\section*{Coupling loss across a longitudinal gap for elliptical modes}

Two identical, aligned elliptical Gaussian modes whose facets lie a distance $z$ apart couple with the power efficiency
\begin{equation}
\eta(z)=\prod_{j=x,y}\left[1+\left(\frac{z}{2z_j}\right)^2\right]^{-1/2},
\qquad z_j=\frac{\pi n w_j^2}{\lambda}.
\label{eq:result}
\end{equation}
Here $w_x$ and $w_y$ are the mode radii, $n$ is the refractive index of the gap, and $\lambda$ is the vacuum wavelength. The derivation projects the diffracted field onto the receiving mode.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gap is filled with a homogeneous, isotropic, lossless medium of index $n$. The light is monochromatic with time factor $e^{-\mathrm{i}\omega t}$, so a wave travelling towards larger $z$ carries $e^{+\mathrm{i}kz}$ with $k=2\pi n/\lambda$. One scalar field component $E$ describes it.
\item The launching facet is the plane at coordinate zero and the receiving facet is the plane at coordinate $z$. Both are normal to the propagation axis.
\item The mode on each facet is the real, normalised function
\begin{equation}
\psi(x,y)=g_x(x)\,g_y(y),\qquad
g_j(x)=\left(\frac{2}{\pi w_j^2}\right)^{1/4}e^{-x^2/w_j^2}.
\label{eq:mode}
\end{equation}
The radius $w_j$ is therefore the distance at which the field amplitude falls to $1/e$ of its peak and the intensity to $1/e^2$. A real $\psi$ means a flat wavefront on the facet.
\item The two modes have the same radii and the same axes, with no lateral offset, tilt or rotation.
\item The facets do not reflect, and the transverse field is continuous across them. Power is proportional to $\iint|E|^2\,dx\,dy$ with one common factor on both sides. All other fields of the receiving guide are orthogonal to $\psi$.
\item Propagation in the gap is paraxial, in the sense made precise in Step 2.
\end{enumerate}

\subsection*{Step 1: efficiency as a projection}

Let the launched field be $\psi$, which has unit norm, and let $E(x,y,z)$ be the field that arrives at the receiving facet. Split it into a part along the guided mode and a remainder:
\begin{equation}
E=c\,\psi+r,\qquad \iint\psi^*r\,dx\,dy=0 .
\end{equation}
Multiplying by $\psi^*$ and integrating removes the remainder and gives
\begin{equation}
c=\iint\psi^*(x,y)\,E(x,y,z)\,dx\,dy .
\label{eq:c}
\end{equation}
In the norm of $E$ the cross terms vanish by orthogonality, so
\begin{equation}
\iint|E|^2dx\,dy=|c|^2+\iint|r|^2dx\,dy .
\end{equation}
The first term is the power in the guided mode. The launched power is one in the same units, hence $\eta=|c|^2$.

\subsection*{Step 2: propagation through the gap}

In a homogeneous medium the field obeys the Helmholtz equation $\nabla^2E+k^2E=0$. Write $E=u\,e^{\mathrm{i}kz}$. The second derivative along the axis becomes
\begin{equation}
\frac{\partial^2E}{\partial z^2}=\left(\frac{\partial^2u}{\partial z^2}+2\mathrm{i}k\frac{\partial u}{\partial z}-k^2u\right)e^{\mathrm{i}kz},
\end{equation}
and the terms in $k^2u$ cancel. What remains is
\begin{equation}
\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}+\frac{\partial^2u}{\partial z^2}+2\mathrm{i}k\frac{\partial u}{\partial z}=0 .
\end{equation}
The paraxial premise drops $\partial^2u/\partial z^2$ against $2\mathrm{i}k\,\partial u/\partial z$:
\begin{equation}
\frac{\partial u}{\partial z}=\frac{\mathrm{i}}{2k}\left(\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}\right).
\label{eq:parax}
\end{equation}

To solve it, use the unitary Fourier transform along each transverse axis,
\begin{equation}
\hat f(q)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}f(x)\,e^{-\mathrm{i}qx}\,dx .
\end{equation}
Each transverse derivative turns into a factor $\mathrm{i}q$, so equation (\ref{eq:parax}) becomes an ordinary differential equation in $z$ for every pair $(q_x,q_y)$. Its solution is
\begin{equation}
\hat u(q_x,q_y,z)=\hat u(q_x,q_y,0)\,
\exp\left[-\frac{\mathrm{i}(q_x^2+q_y^2)z}{2k}\right].
\label{eq:prop}
\end{equation}

This solution also measures the dropped term. For one Fourier component with $q^2=q_x^2+q_y^2$, the kept term has magnitude $2k\,(q^2/2k)|\hat u|=q^2|\hat u|$ and the dropped term has magnitude $(q^2/2k)^2|\hat u|$. Their ratio is
\begin{equation}
\rho(q)=\frac{q^2}{4k^2}.
\label{eq:rho}
\end{equation}
The premise is thus $\rho\ll1$ over the part of the spectrum that carries the power.

The exponential in equation (\ref{eq:prop}) is a product of a factor in $q_x$ and a factor in $q_y$. The launched field is a product as well, so the field stays a product at every $z$, and the double integral (\ref{eq:c}) factorises:
\begin{equation}
c=e^{\mathrm{i}kz}\,c_x\,c_y,\qquad \eta=|c_x|^2\,|c_y|^2 .
\label{eq:factor}
\end{equation}
The common phase $e^{\mathrm{i}kz}$ has modulus one and drops out. One transverse axis remains to be treated.

\subsection*{Step 3: the Gaussian integral that is needed}

For a complex number $p$ with positive real part, define
\begin{equation}
F(s)=\int_{-\infty}^{\infty}e^{-pt^2+\mathrm{i}st}\,dt .
\end{equation}
The integral of $\frac{d}{dt}e^{-pt^2+\mathrm{i}st}$ over the whole line is zero, because the exponential vanishes at both ends. Writing out the derivative gives
\begin{equation}
\int_{-\infty}^{\infty}t\,e^{-pt^2+\mathrm{i}st}\,dt=\frac{\mathrm{i}s}{2p}F(s).
\end{equation}
Differentiating $F$ under the integral produces $\mathrm{i}$ times the left side, so $F'(s)=-\frac{s}{2p}F(s)$ and $F(s)=F(0)\,e^{-s^2/4p}$.

The value $F(0)$ follows from its dependence on $p$. Integration by parts gives $\int t^2e^{-pt^2}dt=F(0)/(2p)$, hence $dF(0)/dp=-F(0)/(2p)$ and $F(0)\propto p^{-1/2}$. For real positive $p$ the integral equals $\sqrt{\pi/p}$, which fixes the constant. Together,
\begin{equation}
\int_{-\infty}^{\infty}e^{-pt^2+\mathrm{i}st}\,dt=\sqrt{\frac{\pi}{p}}\;e^{-s^2/4p},\qquad \mathrm{Re}\,p>0 .
\label{eq:gauss}
\end{equation}
The square root is the branch that is positive for positive $p$ and continuous in the right half plane.

\subsection*{Step 4: overlap along one axis}

Apply equation (\ref{eq:gauss}) with $p=1/w_j^2$ and $s=-q$ to the mode profile (\ref{eq:mode}):
\begin{equation}
\hat g_j(q)=\left(\frac{w_j^2}{2\pi}\right)^{1/4}e^{-q^2w_j^2/4}.
\label{eq:ghat}
\end{equation}
The unitary transform preserves inner products (Parseval's theorem for square-integrable functions). The overlap can therefore be taken in Fourier space, where propagation is a phase factor:
\begin{equation}
c_j=\int_{-\infty}^{\infty}|\hat g_j(q)|^2e^{-\mathrm{i}q^2z/2k}\,dq
=\frac{w_j}{\sqrt{2\pi}}\int_{-\infty}^{\infty}
\exp\left[-q^2\left(\frac{w_j^2}{2}+\frac{\mathrm{i}z}{2k}\right)\right]dq .
\end{equation}
The bracket multiplying $q^2$ has a positive real part, so equation (\ref{eq:gauss}) with $s=0$ applies:
\begin{equation}
c_j=\frac{w_j}{\sqrt{2\pi}}\sqrt{\frac{2\pi}{w_j^2+\mathrm{i}z/k}}
=\left(1+\frac{\mathrm{i}z}{kw_j^2}\right)^{-1/2}.
\end{equation}
Inserting $k=2\pi n/\lambda$ gives $kw_j^2=2\pi nw_j^2/\lambda=2z_j$. With the reduced gap
\begin{equation}
s_j=\frac{z}{2z_j}=\frac{\lambda z}{2\pi nw_j^2},
\label{eq:s}
\end{equation}
the amplitude and the power factor are
\begin{equation}
c_j=(1+\mathrm{i}s_j)^{-1/2},\qquad |c_j|^2=(1+s_j^2)^{-1/2}.
\label{eq:cj}
\end{equation}
The second form uses $|1+\mathrm{i}s_j|=(1+s_j^2)^{1/2}$. The factor 2 in $2z_j$ thus comes from $kw_j^2=2z_j$.

\subsection*{Step 5: both axes}

Equations (\ref{eq:factor}) and (\ref{eq:cj}) give
\begin{equation}
\eta=\frac{1}{\sqrt{(1+s_x^2)(1+s_y^2)}},
\end{equation}
which is equation (\ref{eq:result}). For a circular mode, $w_x=w_y=w$ and $z_x=z_y=z_R$. The two square roots then combine to
\begin{equation}
\eta_{\mathrm{circ}}=\frac{1}{1+(z/2z_R)^2}.
\label{eq:circ}
\end{equation}

\subsection*{Step 6: the same overlap in real space}

A second route shows where the loss comes from. Transform $\hat g_j(q)\,e^{-\mathrm{i}q^2z/2k}$ back with equation (\ref{eq:gauss}), now with $p=\frac{w_j^2}{4}(1+\mathrm{i}\zeta)$ and $\zeta=z/z_j=2s_j$. The field at the receiving facet is
\begin{equation}
u_j(x,z)=\left(\frac{2}{\pi w_j^2}\right)^{1/4}\frac{1}{\sqrt{1+\mathrm{i}\zeta}}\,
\exp\left[-\frac{x^2}{w_j^2(1+\mathrm{i}\zeta)}\right].
\label{eq:beam}
\end{equation}
Since $1/(1+\mathrm{i}\zeta)=(1-\mathrm{i}\zeta)/(1+\zeta^2)$, the beam has the radius $W_j=w_j\sqrt{1+\zeta^2}$ and the phase $+\zeta x^2/[w_j^2(1+\zeta^2)]$ of a diverging wavefront. Its overlap with $g_j$ is
\begin{equation}
c_j=\sqrt{\frac{2}{\pi}}\,\frac{1}{w_j\sqrt{1+\mathrm{i}\zeta}}
\int_{-\infty}^{\infty}\exp\left[-\frac{x^2}{w_j^2}\,\frac{2+\mathrm{i}\zeta}{1+\mathrm{i}\zeta}\right]dx
=\sqrt{\frac{2}{2+\mathrm{i}\zeta}} ,
\end{equation}
which equals $(1+\mathrm{i}s_j)^{-1/2}$, in agreement with Step 4.

Now remove the curved phase and keep the wider profile. Two flat-phase Gaussians of radii $w_j$ and $W_j$ have the power overlap
\begin{equation}
\frac{2w_jW_j}{w_j^2+W_j^2}=\frac{2\sqrt{1+\zeta^2}}{2+\zeta^2}=1-\frac{\zeta^4}{8}+\dots=1-2s_j^4+\dots,
\end{equation}
whereas the full result expands as
\begin{equation}
|c_j|^2=1-\frac{\zeta^2}{8}+\dots=1-\frac{s_j^2}{2}+\dots
\end{equation}
The growth of the spot enters at fourth order in the gap. The leading, quadratic loss is therefore due to wavefront curvature.

\subsection*{Consequences for design}

\paragraph{Loss in decibels.} With $L=-10\log_{10}\eta$, the axes contribute additively:
\begin{equation}
L=5\log_{10}(1+s_x^2)+5\log_{10}(1+s_y^2).
\label{eq:db}
\end{equation}
The inequality $\ln(1+t)\le t$ for $t\ge0$ turns this into the upper bound
\begin{equation}
L\le\frac{5}{\ln10}\,(s_x^2+s_y^2)
=\frac{5}{\ln10}\left(\frac{\lambda z}{2\pi n}\right)^2\left(\frac{1}{w_x^4}+\frac{1}{w_y^4}\right).
\label{eq:bound}
\end{equation}
The bound is also the leading term for small gaps. Halving a mode radius multiplies its term by 16, so the narrower axis sets the larger part of the loss.

\paragraph{Wide gaps.} When $s_x$ and $s_y$ are both much larger than one, the ones under the square root drop out and $\eta\to4z_xz_y/z^2$.

\paragraph{Ellipticity at fixed mode area.} Hold $w_xw_y=w_0^2$ fixed and let $s_0=\lambda z/(2\pi nw_0^2)$. Equation (\ref{eq:s}) gives $s_xs_y=s_0^2$, so
\begin{equation}
\eta^{-2}=1+s_x^2+s_y^2+s_0^4\ \ge\ 1+2s_0^2+s_0^4=(1+s_0^2)^2 .
\end{equation}
The inequality is $(s_x-s_y)^2\ge0$. At a given nonzero gap and mode area, the circular mode has the highest efficiency.

\paragraph{Gap tolerance.} Let $\eta_t<1$ be the lowest efficiency that is accepted, and set $a=1/(4z_x^2)$ and $b=1/(4z_y^2)$. The condition $\eta(z_t)=\eta_t$ reads $(1+az_t^2)(1+bz_t^2)=\eta_t^{-2}$, which is quadratic in $z_t^2$. Its positive root is
\begin{equation}
z_t^2=\frac{-(a+b)+\sqrt{(a-b)^2+4ab/\eta_t^2}}{2ab}.
\label{eq:tol}
\end{equation}
Because $\eta$ falls monotonically with $z$, every gap shorter than $z_t$ meets the requirement.

\subsection*{Numerical illustration: silicon nitride edge couplers with an epoxy-filled gap}

Consider a model in which two identical silicon nitride edge couplers face each other across an epoxy-filled gap. The given conditions are the index $n=$ 1.5, the vacuum wavelength 1550 nm and the gap 10 $\mu$m. The mode radii are assumed: $w_x=$ 2.5 $\mu$m in the chip plane and $w_y=$ 1.8 $\mu$m normal to it. All premises listed above are applied, so the numbers describe this model.

Equations (\ref{eq:result}), (\ref{eq:s}) and (\ref{eq:cj}) give, axis by axis:

\begin{center}
\begin{tabular}{lcccc}
axis & $w_j$ ($\mu$m) & $z_j$ ($\mu$m) & $s_j$ & $|c_j|^2$ \\
\hline
$x$ & 2.5 & 19.0 & 0.263 & 0.967 \\
$y$ & 1.8 & 9.85 & 0.508 & 0.892
\end{tabular}
\end{center}

The product of the last column is the coupling efficiency, and equation (\ref{eq:db}) converts it to a loss: $\eta=$ 0.862 and $L=$ 0.643 dB. The $x$ axis contributes 0.145 dB and the $y$ axis 0.498 dB. The bound (\ref{eq:bound}) evaluates to 0.710 dB.

The paraxial premise can be checked with equation (\ref{eq:rho}). The power spectrum $|\hat g_j(q)|^2\propto e^{-q^2w_j^2/2}$ is a normal distribution with variance $1/w_j^2$, so the mean ratio of the dropped to the kept term is
\begin{equation}
\langle\rho\rangle=\frac{1}{4k^2}\left(\frac{1}{w_x^2}+\frac{1}{w_y^2}\right).
\end{equation}
For this model it equals 0.00317.

A circular mode of the same area has $w_0=\sqrt{w_xw_y}=$ 2.12 $\mu$m and, by equation (\ref{eq:circ}), couples with 0.882, or 0.544 dB. The ellipticity therefore costs 0.0987 dB at this gap. If the gap loss may not exceed 0.5 dB, equation (\ref{eq:tol}) with $\eta_t=10^{-L_t/10}$ and $L_t=$ 0.5 limits the gap to $z_t=$ 8.72 $\mu$m.

The loss of the elliptical mode is compared with its upper bound (\ref{eq:bound}) and with the loss of the circular mode of the same area, as the gap varies at fixed $n=$ 1.5, $\lambda=$ 1550 nm, $w_x=$ 2.5 $\mu$m and $w_y=$ 1.8 $\mu$m. The bound follows the elliptical loss at small gaps and rises increasingly above it at wide ones, while the circular mode stays below both. The elliptical curve reaches the accepted loss of 0.5 dB at $z_t$.

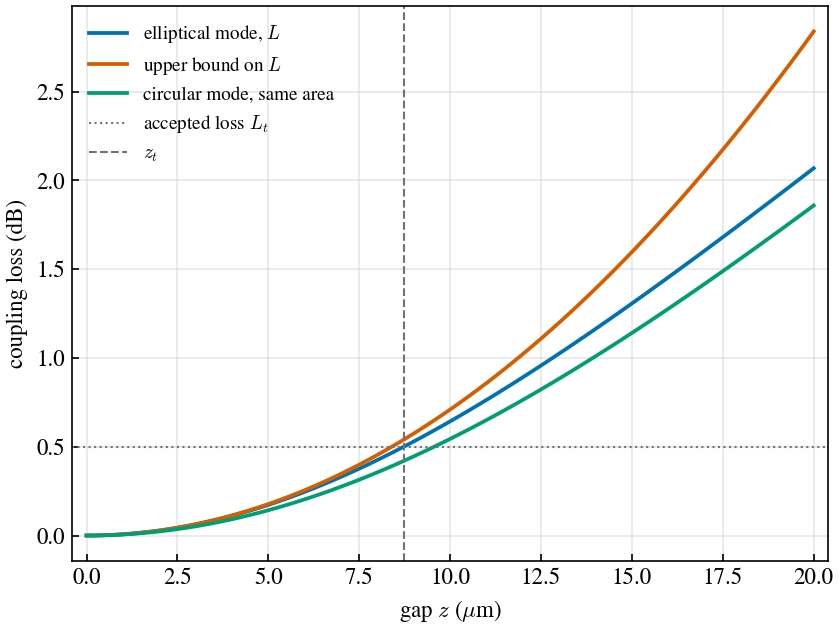

